\section{Injection-locking range of an oscillator with fixed amplitude}

\subsection{Premises and conventions}

A tuning fork vibrates in one linear mode with coordinate $x$, effective mass $m$, effective stiffness $k$ and viscous damping coefficient $\Gamma$. All forces below are generalized forces conjugate to $x$, and their amplitudes are peak values. Dots denote time derivatives. The symbol $\omega$ denotes an angular frequency, and $f=\omega/2\pi$ the corresponding frequency in hertz. The natural frequency and the quality factor are defined by
\begin{equation}
\omega_0=\sqrt{\frac{k}{m}},\qquad Q=\frac{m\omega_0}{\Gamma}.
\label{eq:defs}
\end{equation}

An electronic loop applies a sustaining force $G\dot x$ in phase with the velocity. An external source adds the force $F_{\rm i}\cos\omega_{\rm i}t$, with $F_{\rm i}>0$. The equation of motion is
\begin{equation}
m\ddot x+\Gamma\dot x+kx=G\dot x+F_{\rm i}\cos\omega_{\rm i}t .
\label{eq:motion}
\end{equation}

The derivation uses three further premises.
\begin{enumerate}
\item A level control adjusts the gain $G$ so that the cycle-averaged displacement amplitude keeps the value $A$. The gain follows the slow changes of phase and is constant within one cycle to leading order.
\item The injected force is weak: $F_{\rm i}<F_{\rm s}$, where $F_{\rm s}$ is the sustaining-force amplitude without injection, and
\begin{equation}
\varepsilon=\frac{F_{\rm i}}{kA}\ll 1 .
\label{eq:eps}
\end{equation}
\item The detuning $\Delta=\omega_{\rm i}-\omega_0$ is at most of order $\varepsilon\omega_0$.
\end{enumerate}

Without injection, a steady oscillation requires $G=\Gamma$. Equation \eqref{eq:motion} then reduces to $m\ddot x+kx=0$, so the free oscillator runs at $\omega_0$. Its velocity amplitude is $\omega_0A$, and its sustaining force has the amplitude
\begin{equation}
F_{\rm s}=\Gamma\omega_0A=\frac{m\omega_0^2A}{Q}=\frac{kA}{Q}.
\label{eq:Fs}
\end{equation}
Equations \eqref{eq:eps} and \eqref{eq:Fs} give $\varepsilon=F_{\rm i}/(QF_{\rm s})$.

\subsection{Exact equations for amplitude and phase}

Two functions $a(t)$ and $\theta(t)$ replace $x$ and $\dot x$:
\begin{equation}
x=a\sin\theta,\qquad \dot x=\omega_0a\cos\theta,\qquad \theta=\omega_0t+\varphi .
\label{eq:variables}
\end{equation}
The angle $\theta$ is thus the phase of the velocity. Differentiating the first relation gives
\begin{equation}
\dot x=\dot a\sin\theta+a(\omega_0+\dot\varphi)\cos\theta .
\end{equation}
This agrees with the second relation if
\begin{equation}
\dot a\sin\theta+a\dot\varphi\cos\theta=0 .
\label{eq:constraint}
\end{equation}
Differentiating the second relation gives
\begin{equation}
\ddot x=\omega_0\dot a\cos\theta-\omega_0a(\omega_0+\dot\varphi)\sin\theta ,
\end{equation}
and therefore
\begin{equation}
\ddot x+\omega_0^2x=\omega_0\left(\dot a\cos\theta-a\dot\varphi\sin\theta\right).
\label{eq:second}
\end{equation}

By Eq.~\eqref{eq:motion}, the left side of Eq.~\eqref{eq:second} equals $P/m$, where $P$ collects the net velocity-proportional force and the injected force:
\begin{equation}
P=(G-\Gamma)\omega_0a\cos\theta+F_{\rm i}\cos\omega_{\rm i}t .
\label{eq:P}
\end{equation}
Equations \eqref{eq:constraint} and \eqref{eq:second} are linear in $\dot a$ and $a\dot\varphi$. Multiplying Eq.~\eqref{eq:constraint} by $\sin\theta$ and adding $\cos\theta/\omega_0$ times Eq.~\eqref{eq:second} isolates $\dot a$. Multiplying Eq.~\eqref{eq:constraint} by $\cos\theta$ and subtracting $\sin\theta/\omega_0$ times Eq.~\eqref{eq:second} isolates $a\dot\varphi$. The result is
\begin{equation}
\dot a=\frac{P\cos\theta}{m\omega_0},\qquad
a\dot\varphi=-\frac{P\sin\theta}{m\omega_0}.
\label{eq:exact}
\end{equation}
No approximation has entered up to this point.

\subsection{Averaging over one cycle}

Let
\begin{equation}
\beta=\theta-\omega_{\rm i}t
\end{equation}
be the phase of the velocity relative to the injected force. Its rate is $\dot\beta=\dot\varphi-\Delta$. The injected force contributes terms of order $F_{\rm i}/(m\omega_0A)=\varepsilon\omega_0$ to $\dot a/A$ and $\dot\varphi$. The gain difference needed to compensate the amplitude change contributes terms of the same order. Hence $a$ and $\beta$ change by relative amounts or angles of order $\varepsilon$ during one period of the injected force.

First-order averaging replaces the right sides of Eq.~\eqref{eq:exact} by their means over $\tau=\omega_{\rm i}t$ from $0$ to $2\pi$, at fixed $a$, $\beta$ and $G$. The rates retained are of order $\varepsilon\omega_0$, and the corrections to them are of order $\varepsilon^2\omega_0$. With $\theta=\tau+\beta$, the product formulas for sines and cosines give the required means:
\begin{align}
\langle\cos^2\theta\rangle&=\tfrac12, &
\langle\sin\theta\cos\theta\rangle&=0,\\
\langle\cos\tau\cos(\tau+\beta)\rangle&=\tfrac12\cos\beta, &
\langle\cos\tau\sin(\tau+\beta)\rangle&=\tfrac12\sin\beta .
\end{align}
Inserting Eq.~\eqref{eq:P} into Eq.~\eqref{eq:exact} and using these means yields
\begin{align}
\dot a&=\frac{G-\Gamma}{2m}\,a+\frac{F_{\rm i}}{2m\omega_0}\cos\beta,
\label{eq:aavg}\\
\dot\varphi&=-\frac{F_{\rm i}}{2m\omega_0a}\sin\beta .
\label{eq:phiavg}
\end{align}

The level control imposes $a=A$ and $\dot a=0$. Equation \eqref{eq:aavg} then fixes the gain:
\begin{equation}
G=\Gamma-\frac{F_{\rm i}}{\omega_0A}\cos\beta .
\label{eq:gain}
\end{equation}
The difference $(G-\Gamma)/m$ has a magnitude of at most $\varepsilon\omega_0$, as the averaging step assumed. Multiplication by $\omega_0A$ gives the sustaining-force amplitude during injection, $F_{\rm s}-F_{\rm i}\cos\beta$. This amplitude stays positive because $F_{\rm i}<F_{\rm s}$. The component of the injected force in phase with the velocity therefore changes the force that the loop supplies. The component in quadrature changes the phase.

Setting $a=A$ in Eq.~\eqref{eq:phiavg} and using $\dot\beta=\dot\varphi-\Delta$ gives the phase equation
\begin{equation}
\dot\beta=-\Delta-\omega_{\rm L}\sin\beta,\qquad
\omega_{\rm L}=\frac{F_{\rm i}}{2m\omega_0A}.
\label{eq:adler}
\end{equation}
Equation \eqref{eq:Fs} supplies $m\omega_0A=QF_{\rm s}/\omega_0$. The rate $\omega_{\rm L}$ becomes
\begin{equation}
\omega_{\rm L}=\frac{\omega_0}{2Q}\,\frac{F_{\rm i}}{F_{\rm s}}=\frac{\varepsilon\omega_0}{2}.
\label{eq:wL}
\end{equation}

\subsection{The locked state}

Locking means that $\beta$ is constant, so that the fork vibrates at $\omega_{\rm i}$. Equation \eqref{eq:adler} then demands
\begin{equation}
\sin\beta=-\frac{\Delta}{\omega_{\rm L}} .
\label{eq:fixed}
\end{equation}
A real solution exists if and only if the right side lies between $-1$ and $1$. The locking condition is therefore
\begin{equation}
\boxed{\;|\omega_{\rm i}-\omega_0|\le\omega_{\rm L}
=\frac{\omega_0}{2Q}\,\frac{F_{\rm i}}{F_{\rm s}}\;}
\label{eq:range}
\end{equation}
Here $\omega_{\rm L}$ is the half-width of the locking range, whose full width is $2\omega_{\rm L}$.

For $|\Delta|<\omega_{\rm L}$, Eq.~\eqref{eq:fixed} has two solutions per turn:
\begin{equation}
\beta_{\rm s}=-\arcsin\frac{\Delta}{\omega_{\rm L}},\qquad
\beta_{\rm u}=\pi+\arcsin\frac{\Delta}{\omega_{\rm L}} .
\end{equation}
A small deviation $\eta$ from either solution obeys $\dot\eta=-(\omega_{\rm L}\cos\beta)\,\eta$. Since $\cos\beta_{\rm s}>0$ and $\cos\beta_{\rm u}<0$, the first solution is stable and the second is unstable. Near the stable solution,
\begin{equation}
\dot\eta=-\sqrt{\omega_{\rm L}^2-\Delta^2}\;\eta .
\label{eq:relax}
\end{equation}
The phase moves on a circle, and its rate changes sign at these two points alone. Every initial phase other than $\beta_{\rm u}$ consequently approaches $\beta_{\rm s}$.

At the edge $\Delta=\omega_{\rm L}$, the two solutions merge at $\beta=-\pi/2$. There $\dot\beta=-\omega_{\rm L}(1+\sin\beta)\le0$, so $\beta$ decreases until it approaches this point, modulo $2\pi$. The edge $\Delta=-\omega_{\rm L}$ follows by reversing the signs of $\beta$ and $\Delta$. Both edges thus belong to the range in the averaged equation, although a small displacement past the merged point leads to a full turn before the phase returns.

\subsection{The beat outside the range}

For $|\Delta|>\omega_{\rm L}$, the rate $\dot\beta$ has no zero and keeps one sign. Take $\Delta>\omega_{\rm L}$ first. The time for one turn of $\beta$ is
\begin{equation}
T_{\rm b}=\int_{-\pi}^{\pi}\frac{d\beta}{\Delta+\omega_{\rm L}\sin\beta} .
\end{equation}
The substitution $u=\tan(\beta/2)$ gives $\sin\beta=2u/(1+u^2)$ and $d\beta=2\,du/(1+u^2)$. Completing the square in the denominator leads to
\begin{align}
T_{\rm b}&=\int_{-\infty}^{\infty}\frac{2\,du}{\Delta(1+u^2)+2\omega_{\rm L}u}\nonumber\\
&=\frac{2}{\Delta}\int_{-\infty}^{\infty}
\frac{du}{(u+\omega_{\rm L}/\Delta)^2+(\Delta^2-\omega_{\rm L}^2)/\Delta^2}
=\frac{2\pi}{\sqrt{\Delta^2-\omega_{\rm L}^2}} .
\end{align}
The last step uses $\int_{-\infty}^{\infty}dv/(v^2+s^2)=\pi/s$ for $s>0$. Reversing the signs of $\beta$ and $\Delta$ leaves Eq.~\eqref{eq:adler} unchanged, so negative detuning gives the same period with $\Delta^2$ unchanged. The angular beat frequency $\Omega_{\rm b}=2\pi/T_{\rm b}$ is
\begin{equation}
\boxed{\;\Omega_{\rm b}=\sqrt{(\omega_{\rm i}-\omega_0)^2-\omega_{\rm L}^2}\;}
\label{eq:beat}
\end{equation}

The same substitution turns Eq.~\eqref{eq:adler} into $\dot u=-\tfrac12[\Delta(1+u^2)+2\omega_{\rm L}u]$. Its solution gives the phase during the beat,
\begin{equation}
\tan\frac{\beta}{2}=-\frac{\omega_{\rm L}+\Omega_{\rm b}\tan[\Omega_{\rm b}(t-t_0)/2]}{\Delta},
\label{eq:slip}
\end{equation}
where $t_0$ is a constant of integration and $\beta$ is continued smoothly through the poles of the tangents.

During one beat period, $\beta$ changes by $-2\pi$ for positive detuning and by $2\pi$ for negative detuning. The mean angular frequency of the fork is therefore
\begin{equation}
\langle\dot\theta\rangle=\omega_{\rm i}-\operatorname{sgn}(\Delta)\,\Omega_{\rm b}.
\label{eq:mean}
\end{equation}
Because $\Omega_{\rm b}<|\Delta|$, this mean lies between $\omega_0$ and $\omega_{\rm i}$.

\subsection{Check of the range without averaging}

A locked motion can be inserted directly into Eq.~\eqref{eq:motion}. Let $x=A\sin\theta$ with $\theta=\omega_{\rm i}t+\beta$, constant $\beta$ and constant $G$. The injected force separates into
\begin{equation}
F_{\rm i}\cos(\theta-\beta)=F_{\rm i}\cos\beta\cos\theta+F_{\rm i}\sin\beta\sin\theta .
\end{equation}
Equating the coefficients of $\sin\theta$ and $\cos\theta$ gives two conditions:
\begin{equation}
m(\omega_0^2-\omega_{\rm i}^2)A=F_{\rm i}\sin\beta,\qquad
(\Gamma-G)\omega_{\rm i}A=F_{\rm i}\cos\beta .
\label{eq:balance}
\end{equation}
The level control satisfies the second condition through $G$. The first condition has a real solution $\beta$ if and only if $|\omega_{\rm i}^2-\omega_0^2|\le F_{\rm i}/(mA)=\varepsilon\omega_0^2$. The extreme frequencies of this sinusoidal motion are therefore
\begin{equation}
\omega_\pm=\omega_0\sqrt{1\pm\varepsilon}
=\omega_0\pm\omega_{\rm L}-\frac{\varepsilon^2\omega_0}{8}+O(\varepsilon^3\omega_0).
\label{eq:edges}
\end{equation}
The first-order term reproduces Eq.~\eqref{eq:range}. The second-order term shifts both edges downward by the fraction $\varepsilon/4$ of $\omega_{\rm L}$.

\subsection{Numerical illustration: a tuning-fork oscillator}

Consider a model of a quartz tuning-fork oscillator with $f_0=32768$~Hz, an assumed quality factor $Q=10000$ and an assumed effective stiffness $k=2000$~N/m. The level control holds the amplitude at $A=100$~nm, and the injected force has the amplitude $F_{\rm i}=1$~nN. The results are those of this model.

Equation \eqref{eq:Fs} gives the free-running sustaining force $F_{\rm s}=kA/Q=20$~nN, and hence $F_{\rm i}/F_{\rm s}=0.0500$. The half-width of the locking range is
\begin{equation}
f_{\rm L}=\frac{\omega_{\rm L}}{2\pi}=\frac{f_0}{2Q}\frac{F_{\rm i}}{F_{\rm s}}=0.0819\ \mathrm{Hz},
\end{equation}
and its full width is 0.164~Hz. The small parameter $\varepsilon$ is 5 parts per million. By Eq.~\eqref{eq:edges}, the second-order shift of the edges is 1.25 parts per million of $f_{\rm L}$.

An injected signal 0.05~Hz above $f_0$ lies inside the range. The fork then runs at the injected frequency, and its velocity lags the injected force by 37.6 degrees. By Eq.~\eqref{eq:relax}, a small phase disturbance decays with the time constant 2.45~s.

An injected signal 0.1~Hz above $f_0$ lies outside the range. Equation \eqref{eq:beat} gives a beat frequency $\Omega_{\rm b}/2\pi=0.0574$~Hz and a beat period of 17.4~s. By Eq.~\eqref{eq:mean}, the mean frequency of the fork lies 0.0426~Hz above $f_0$.

The phase rate crosses zero twice per turn for a detuning $\Delta/2\pi$ of 0.05~Hz, and the falling crossing is the stable locked state. The curves show $\dot\beta/2\pi$ from Eq.~\eqref{eq:adler} against $\beta/\pi$ for three detunings, with $F_{\rm i}=1$~nN and the other parameters of the model held fixed. At the edge $\Delta=\omega_{\rm L}$ the two crossings merge into a single point of contact, and at 0.1~Hz the rate stays negative, so the phase slips continually.

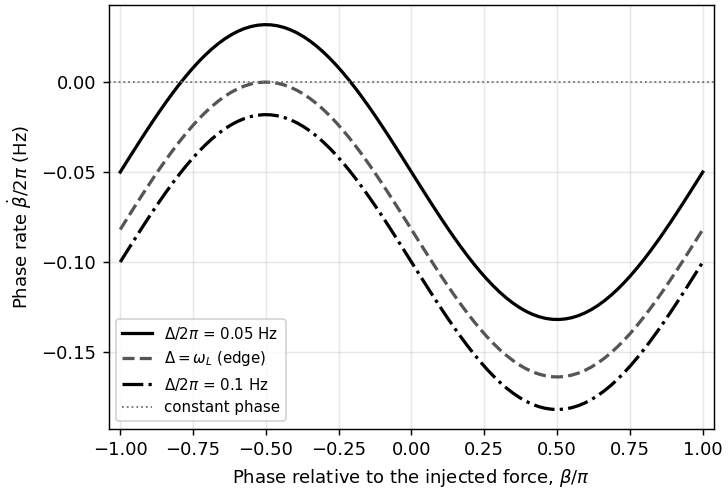

